Loop tilt and apparent coercive field from a passive layer

STUDENT: My ferroelectric capacitor has a thin layer at the electrode that does not switch. The layer is thin, so I would leave it out of the analysis.

LECTURER: Thickness alone does not decide that. If no free charge sits at the interface, the layer carries the same electric displacement as the film. The voltage it takes is its thickness times its field. Let us fix the conventions and find that voltage.

Both layers are flat and uniform, and they lie in series between two identical electrodes, so there is no built-in voltage. The film has thickness d and the passive layer thickness δ. Fields, polarisation and displacement count as positive along the direction in which a positive voltage V drives the field. In the film the displacement is D = ε₀ εf Ef + P, where P is the switching polarisation and εf describes the linear response. In the passive layer it is ε₀ εd Ed. The nominal field is E = V/d, with the film thickness in the denominator.

PROBLEM 1. The field left for the film

The passive layer is an insulator, and there is no free charge at the interface. Find the film field Ef, first from V and D, then from V and P.

Solution.

LECTURER: Which two conditions connect the layers?

STUDENT: The voltages add, so V = Ef d + Ed δ. With no free charge at the interface, D is continuous, so Ed = D/(ε₀ εd).

LECTURER: Put the second into the first and divide by d:

(A)  Ef = V/d − (δ/d) D/(ε₀ εd).

STUDENT: But D contains Ef. That looks circular.

LECTURER: It is one linear equation for Ef. Insert D = ε₀ εf Ef + P and collect the terms in Ef:

Ef (d + δ εf/εd) = V − δ P/(ε₀ εd).

With the abbreviation d* = d + δ εf/εd this reads

(B)  Ef = [V − δ P/(ε₀ εd)] / d*.

STUDENT: I would have written Ef = V/d − (δ/d) P/(ε₀ εd), because δ is much smaller than d.

LECTURER: Your form replaces d* by d. That requires δ εf/εd ≪ d. If εf is larger than εd, this is a stronger demand than δ ≪ d. Form (A) needs neither condition, so we shall work with D.

STUDENT: And the minus sign?

LECTURER: At V = 0 and positive P, (B) gives a negative Ef. The film then sits in a field opposed to its own polarisation, which is the depolarising field.

PROBLEM 2. Shearing a square loop

The film has a square loop. On the rising branch P stays at −Ps until Ef reaches +Ec. At Ef = Ec it passes through all values from −Ps to +Ps, and then it stays at +Ps. The falling branch is the same with all signs reversed. Assume Ps > ε₀ εf Ec. Find the slope dD/dE during switching, and the apparent coercive field, defined as the nominal field at which D passes zero on the rising branch.

Solution.

STUDENT: The layer takes part of the voltage, so I expect a larger coercive field.

LECTURER: Test that with (A). During switching Ef is pinned at Ec, so

(C)  E = Ec + (δ/d) D/(ε₀ εd).

What is the slope?

STUDENT: E is linear in D, so dD/dE = ε₀ εd d/δ. Without the layer the segment was vertical, and now it leans over.

LECTURER: And where does it cross D = 0?

STUDENT: At E = Ec. So the coercive field has not moved. But where did the voltage on the layer go?

LECTURER: The layer field is D/(ε₀ εd), and it vanishes where D vanishes. At that point the whole voltage lies across the film. Before it, the layer field is negative and helps the film; after it, the layer field is positive and costs voltage. The loop shears about its crossing points.

STUDENT: Are you sure the crossing lies on the switching segment?

LECTURER: On that segment P runs from −Ps to +Ps at Ef = Ec, so D runs from ε₀ εf Ec − Ps to ε₀ εf Ec + Ps. The assumption Ps > ε₀ εf Ec makes the first value negative, so zero lies in between.

STUDENT: Suppose I subtract the linear response of the film and look for P = 0 instead.

LECTURER: Then D = ε₀ εf Ec at your crossing, and (C) gives E = Ec [1 + δ εf/(d εd)] = Ec d*/d. The statement "coercive field unchanged" belongs to the crossing of D. For the crossing of P it needs d* ≈ d.

STUDENT: What if I divide the voltage by the full thickness d + δ?

LECTURER: The voltage at D = 0 is Ec d. Your field would then be Ec d/(d + δ), which is below Ec because of the denominator you chose.

STUDENT: Something must still cost more voltage.

LECTURER: The end of switching does. There D = Ps + ε₀ εf Ec, so the voltage for complete switching is

(D)  Vend = Ec d + δ (Ps + ε₀ εf Ec)/(ε₀ εd).

PROBLEM 3. What remains at zero voltage

The film is saturated at positive voltage, and the voltage is then lowered to zero. The layer still insulates. Find the remanent displacement Dr and the largest δ for which no part of the film switches back.

Solution.

STUDENT: Zero voltage is before the negative coercive field, so the film should keep Ps.

LECTURER: Zero voltage is not zero film field. Set V = 0 in (A):

Ef = −(δ/d) D/(ε₀ εd), or D = ε₀ εd |Ef| d/δ.

Now try your guess, P = Ps.

STUDENT: From (B), Ef = −δ Ps/(ε₀ εd d*). Then D = ε₀ εd |Ef| d/δ = Ps d/d*.

LECTURER: That holds as long as |Ef| does not exceed Ec. What happens otherwise?

STUDENT: The film reaches −Ec while the voltage is still positive. It starts to switch back, and Ef stays at −Ec. At zero voltage D = ε₀ εd Ec d/δ.

LECTURER: In both cases D is the same constant times |Ef|, and |Ef| is the smaller of the value in your first case and Ec. Hence

(E)  Dr = min( Ps d/d*, ε₀ εd Ec d/δ ).

For δ εf/εd ≪ d the first entry becomes Ps.

STUDENT: So the second entry is the slope from Problem 2 times Ec.

LECTURER: Yes. On the falling branch the tilted segment crosses D = 0 at E = −Ec, and from there to E = 0 it climbs by slope times Ec.

STUDENT: Then the limiting thickness follows when the two entries are equal.

LECTURER: Setting Ps d/d* = ε₀ εd Ec d/δ gives Ps δ = ε₀ εd Ec d + ε₀ εf Ec δ, and so

(F)  δc = ε₀ εd Ec d/(Ps − ε₀ εf Ec).

The denominator is positive by the assumption of Problem 2. For δ < δc all of the polarisation survives at zero voltage.

PROBLEM 4. A layer that conducts above a threshold

The passive layer now blocks current while |Ed| < Eth. At |Ed| = Eth it passes whatever current keeps the field from growing further. The film itself does not conduct. The capacitor runs through a settled cycle in which D moves steadily from −Dm to +Dm and back, and the falling half is the rising half with all signs reversed. Find the apparent coercive field.

Solution.

STUDENT: If charge leaks through the layer, D is no longer continuous. Does the measured loop still mean anything?

LECTURER: The total current density, displacement plus conduction, is the same in both layers. In the film it is dD/dt, since the film does not conduct. The charge supplied by the circuit therefore follows the D of the film. In the layer

dD/dt = ε₀ εd dEd/dt + J,

where J is the conduction current density. The charge that J leaves at the interface makes up the difference D − ε₀ εd Ed.

STUDENT: Then (A) fails.

LECTURER: Its second term fails, but the sum of voltages stands. With Ef = Ec during switching,

(G)  E = Ec + (δ/d) Ed.

We need Ed at the moment when D = 0.

STUDENT: It was zero before. Why should it be different now?

LECTURER: Because the layer remembers the charge it let through. Define Y = Dm/(ε₀ εd), the layer field at the peak if the layer never conducted. First take Y ≤ Eth. With no conduction Ed follows D/(ε₀ εd) up to a constant, and the symmetry of the cycle makes that constant zero. So Ed = 0 at D = 0.

STUDENT: And if Y is larger than Eth?

LECTURER: Then the layer has to conduct in each half cycle. On the rising half it does so at +Eth, and it stays there until the peak, because D keeps rising. By symmetry the next rising half starts from −Eth. As D leaves −Dm the layer blocks again, and

Ed = −Eth + (D + Dm)/(ε₀ εd), until this reaches +Eth.

STUDENT: At D = 0 that is Y − Eth, provided it is not above Eth.

LECTURER: So there are three cases for the apparent coercive field:

Y ≤ Eth:            Eapp = Ec
Eth < Y < 2 Eth:   Eapp = Ec + (δ/d)(Y − Eth)
Y ≥ 2 Eth:          Eapp = Ec + (δ/d) Eth

STUDENT: I would have guessed that reaching the threshold at all gives the full shift.

LECTURER: The layer must swing from −Eth to +Eth before D passes zero. That takes a displacement 2 ε₀ εd Eth, and the first half of the rise supplies Dm. Hence the factor 2 in the third case.

STUDENT: Then a layer with a higher threshold gives a larger shift.

LECTURER: At fixed Dm, up to Eth = Y/2. Beyond that the middle case applies, and the shift falls as Eth grows. It vanishes at Eth = Y. A layer that withstands the full field Y tilts the loop and leaves its crossing in place.

Eth, in units of Y, is varied in the plot, with Dm, εd and δ/d held fixed; the vertical axis gives the shift Eapp − Ec in units of Y δ/d. The shift rises in proportion to the threshold up to Eth = Y/2, falls back along an equally steep line, and stays at zero from Eth = Y on.

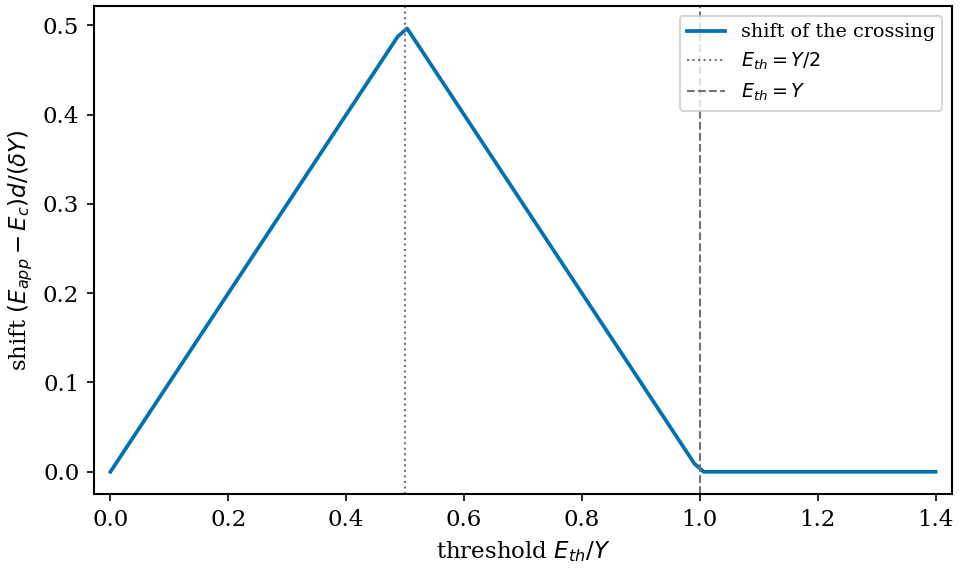

STUDENT: Is the loop still tilted in the third case?

LECTURER: Once Ed is held at Eth, (G) no longer contains D. From there to the end of switching the segment is vertical, at the shifted field. You then see an upright flank with a larger coercive field, although the Ec of the film is the same.

PROBLEM 5. A memory capacitor with oxidised aluminium electrodes

A hafnium zirconium oxide film of thickness 10 nm lies between two aluminium electrodes, each with an oxide skin on the face towards the film. The drive has an amplitude of 4 V. Treat this as a model system with assumed parameters: skin thickness 0.5 nm each, εd = 9, εf = 30, a square loop with Ec = 0.1 V/nm and Ps = 0.2 C/m², and, for part (b), a conduction threshold Eth = 0.8 V/nm of the skins.
(a) Find slope, coercive field and remanence if the skins insulate.
(b) Find the apparent coercive field if they conduct above Eth.
(c) Show how a second film thickness separates Ec from the shift.

Solution.

STUDENT: We have two passive layers now, and our formulas have one.

LECTURER: The skins are equal and carry the same current, so in the settled cycle they have the same field. Their voltages add, and δ is the sum of their thicknesses, 1.00 nm.

STUDENT: For part (a), the slope is ε₀ εd d/δ = 7.97 × 10⁻¹⁰ F/m. The coercive field read at D = 0 is still 0.1 V/nm, a voltage of 1.00 V.

LECTURER: Does the drive complete the switching?

STUDENT: From (D), Vend = 3.84 V, which is below the amplitude. So it does.

LECTURER: Now the remanence.

STUDENT: d* = 13.3 nm. The two entries in (E) are 0.150 C/m² and 0.0797 C/m². The second is smaller, so Dr = 0.0797 C/m².

LECTURER: Equation (F) says the same: δc = 0.459 nm, and the skins together are thicker than that. In this model part of the film switches back before the voltage reaches zero.

STUDENT: For part (b), may I just add Eth δ/d?

LECTURER: Check the case first. If the skins insulated, their field at the peak voltage would be 2.88 V/nm, from (B) with P = Ps.

STUDENT: That exceeds Eth, so they conduct.

LECTURER: At the peak they then hold Ed = Eth, and the film field is (Vm − Eth δ)/d = 0.320 V/nm, where Vm is the amplitude. This is above Ec, so the film is fully switched. The peak displacement is Dm = Ps + ε₀ εf Ef = 0.285 C/m², which gives Y = 3.58 V/nm.

STUDENT: Twice the threshold is 1.60 V/nm, and Y is larger. It is the third case:

Eapp = Ec + Eth δ/d = 0.180 V/nm.

The coercive voltage rises from 1.00 V to 1.80 V.

LECTURER: What happens to the remanence?

STUDENT: It should still be poor, since the skins are as thick as before.

LECTURER: Look at the largest opposing field. As the voltage falls to zero, Ef = (V − Ed δ)/d cannot go below −Eth δ/d, which is −0.0800 V/nm. That does not reach −Ec, so P stays at Ps. The remanent displacement is at least Ps − ε₀ εf Eth δ/d = 0.179 C/m², compared with 0.0797 C/m² for insulating skins. The charge that passed through the skins screens the polarisation.

STUDENT: So in this model conduction gives back the remanence and raises the apparent coercive field. But if I am handed the value 0.180 V/nm alone, how do I know what belongs to the film?

LECTURER: From one thickness you do not. That is part (c). Multiply the result by d: the coercive voltage is Vc = Ec d + Eth δ. Take a second film of 20 nm with the same skins and the same Ec, again driven to full switching.

STUDENT: Do I have to check the third case again?

LECTURER: The peak film field is positive, so Dm > Ps and Y > Ps/(ε₀ εd) = 2.51 V/nm. This is already above 2 Eth, so the third case holds.

STUDENT: Then the apparent coercive field is 0.140 V/nm and the coercive voltage is 2.80 V. The difference of the two voltages divided by the difference of the thicknesses is 0.100 V/nm. That is Ec.

LECTURER: And the voltage left over at d = 0 is Eth δ = 0.800 V, which belongs to the skins. An insulating layer shows itself in the slope, ε₀ εd d/δ, with the crossing at Ec. A layer driven through its threshold before D passes zero shows itself in the crossing, at Ec + Eth δ/d.